Complete oxidation of a silicon wire: the assumption of a bare start

1. Result and assumption

A silicon wire of radius a₀ without initial oxide is fully converted after

t₀ = g a₀/(B/A) + K a₀²/B, K = g² ln g/[2(g − 1)].

B and B/A are the planar parabolic and linear constants; g > 1 is the oxide volume formed per volume of silicon consumed.

Assumption examined: no oxide at t = 0. It is replaced by a uniform coating of thickness x₀ on a silicon core of radius a₀. The clock starts with the coated wire in steam.

Premises kept:
– Stress changes neither the oxide density, the diffusivity D, the oxidant solubility C* nor the reaction constant k.
– The wire keeps its length; the oxide moves radially.
– Diffusion is quasi-steady, and the outer surface is held at concentration C*.
– The coating has the same D and C* as the oxide grown later.

2. Rate law

Let a be the core radius, b the outer radius, and N the number of oxidant molecules taken up per unit volume of oxide formed. Let F be the flux density at the silicon surface, where the concentration is Cᵢ.

Reaction: F = k Cᵢ.
Diffusion: the flux density at radius r is F a/r, so C* − Cᵢ = (F a/D) ln(b/a).

Eliminating Cᵢ:

F = C*/[1/k + (a/D) ln(b/a)].

Consumption of silicon: −g N da/dt = F. With B = 2DC*/N and A = 2D/k,

dt = (g/B) [A + 2a ln(b/a)] (−da).

For a → ∞ at fixed thickness x = b − a, a ln(b/a) → x. The bracket becomes A + 2x, the planar form.

3. Where the assumption enters

The rate law holds with or without a coating. The initial state enters through b(a). Volume balance per unit length gives

b² = (a₀ + x₀)² + (g − 1)(a₀² − a²).

The bare start sets x₀ = 0:

b̄² = g a₀² − (g − 1)a².

The reaction term A does not contain b. Its contribution g a₀/(B/A) is therefore independent of x₀. The whole correction sits in the diffusion term.

4. First correction

To first order in x₀, at fixed a:

b² = b̄² + 2a₀x₀, so ln b = ln b̄ + a₀x₀/b̄².

Insert this in the rate law and integrate from a = a₀ to a = 0:

Δt₁ = (2g a₀x₀/B) ∫₀^{a₀} a da/[g a₀² − (g − 1)a²].

Put v = g a₀² − (g − 1)a², so a da = −dv/[2(g − 1)]. The integral is ln g/[2(g − 1)], hence

Δt₁ = [g ln g/(g − 1)] a₀x₀/B.

Divide by the diffusion part K a₀²/B:

Δt₁/(K a₀²/B) = 2x₀/(g a₀).

The diffusion part of the conversion time grows by this fraction. The fraction of the total time is smaller, because the reaction part is unchanged.

5. Reading the coefficient

Convert a planar silicon layer of thickness a₀ from one side. The new oxide has thickness g a₀, and a coating x₀ adds

[(g a₀ + x₀)² − x₀² − (g a₀)²]/B = 2g a₀x₀/B.

The wire correction is the fraction ln g/[2(g − 1)] of this. Since ln g < g − 1 for g > 1, the fraction is below 1/2.

Two geometric factors produce the reduction:
– New oxide forms at the core and pushes the coating outward. The coating keeps its cross-section 2πa₀x₀, so its thickness falls to a₀x₀/b̄.
– The flux density in the coating is a/b̄ times that at the core.

Their product turns the planar resistance x₀/D into (x₀/D)(a a₀/b̄²). The factor a a₀/b̄² starts at 1 and falls to 0 as the core vanishes.

6. Closed form as a check

The integral can also be done without expansion. Define w = (1 + x₀/a₀)² and q = w + g − 1. Then

t = g a₀/(B/A) + (a₀²/B) g [q ln q − w ln w]/[2(g − 1)].

At x₀ = 0, w = 1 and q = g, which returns t₀. Expansion to second order gives

t = t₀ + [g ln g/(g − 1)] a₀x₀/B + {g ln g/[2(g − 1)] − 1} x₀²/B.

The linear term agrees with section 4.

7. Size for the wire in steam

Conditions: a₀ = 500 nm, steam at 1100 °C, initial coating x₀ = 20 nm.
Assumed model parameters: g = 2.2, B = 140 nm²/s, B/A = 1.25 nm/s.

Bare wire:
– reaction part: 14.7 min
– diffusion part: 47.3 min
– total t₀: 62.0 min

Coated wire:
– first correction Δt₁: 103 s
– share of t₀: 2.78 %
– increase of the diffusion part: 3.64 %

The closed form gives an added time of 102 s. The first-order value is too large by 0.795 s.

Other coatings on the same wire:
– x₀ = 5 nm: first order 25.8 s, closed form 25.8 s
– x₀ = 50 nm: first order 258 s, closed form 253 s

In all three cases the first-order value lies above the closed form. The sign follows from the second-order coefficient, which is −0.277 for the assumed g.

Coating thickness x₀ is varied in the plot of the added conversion time, with a₀ = 500 nm, g = 2.2 and B = 140 nm²/s held fixed. The first-order line and the closed form start with the same slope, and the line then rises increasingly above the closed form as the coating gets thicker.

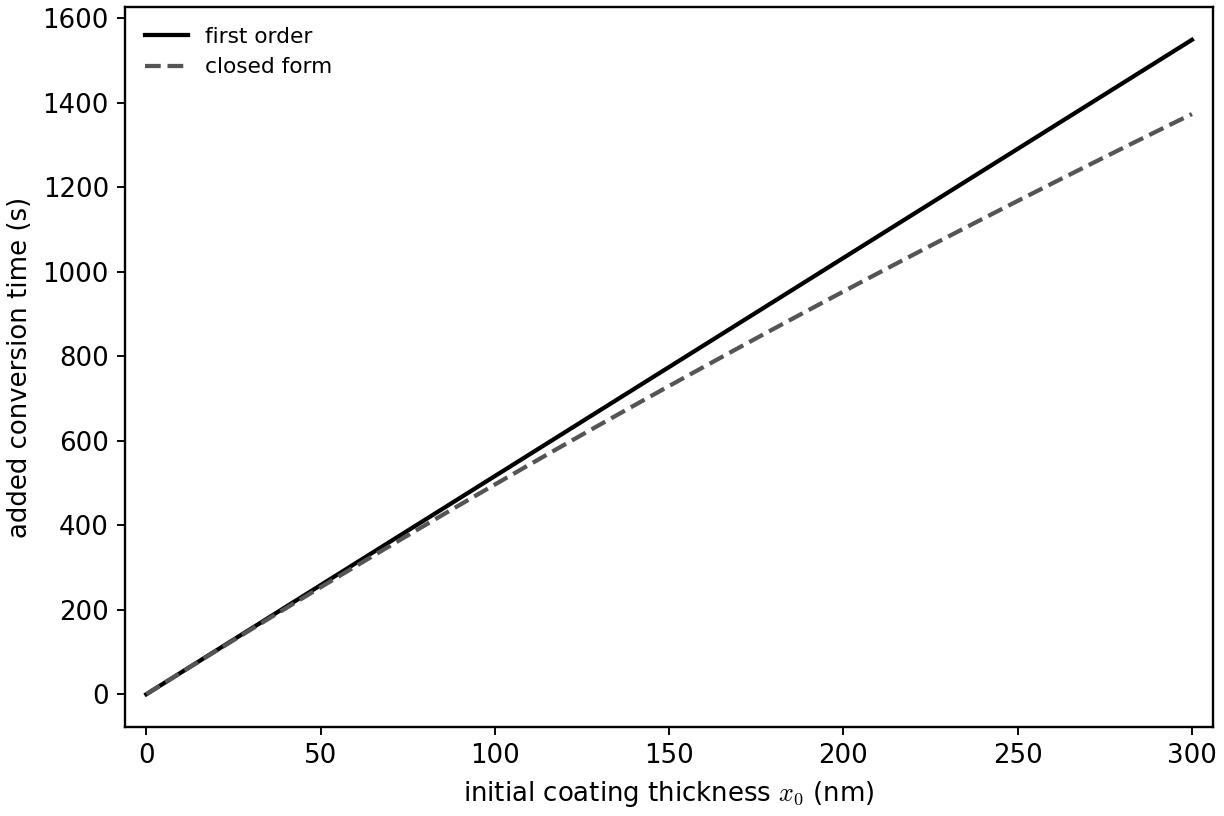

Tolerance: setting Δt₁ equal to 1 % of t₀ gives

x₀ = 7.20 nm.

In this model, a thicker coating shifts the first-order completion time by more than that tolerance.

8. The same step for a sphere

Here the diffusion term a ln(b/a) becomes a²(1/a − 1/b) = a − a²/b, and

b³ = (a₀ + x₀)³ + (g − 1)(a₀³ − a³).

For x₀ = 0 this gives K = g[1 − (g^(2/3) − 1)/(g − 1)].

To first order, b grows by a₀²x₀/b̄² at fixed a, where b̄³ = g a₀³ − (g − 1)a³. The term a − a²/b grows by a²a₀²x₀/b̄⁴. Integration gives

Δt₁ = [2g(1 − g^(−1/3))/(g − 1)] a₀x₀/B.

With the same radius, coating and assumed parameters, the sphere's correction is 60.5 s, against 103 s for the wire. The sphere's coating is stretched in two directions and its flux density is diluted by (a/b̄)², so the same initial thickness costs less time.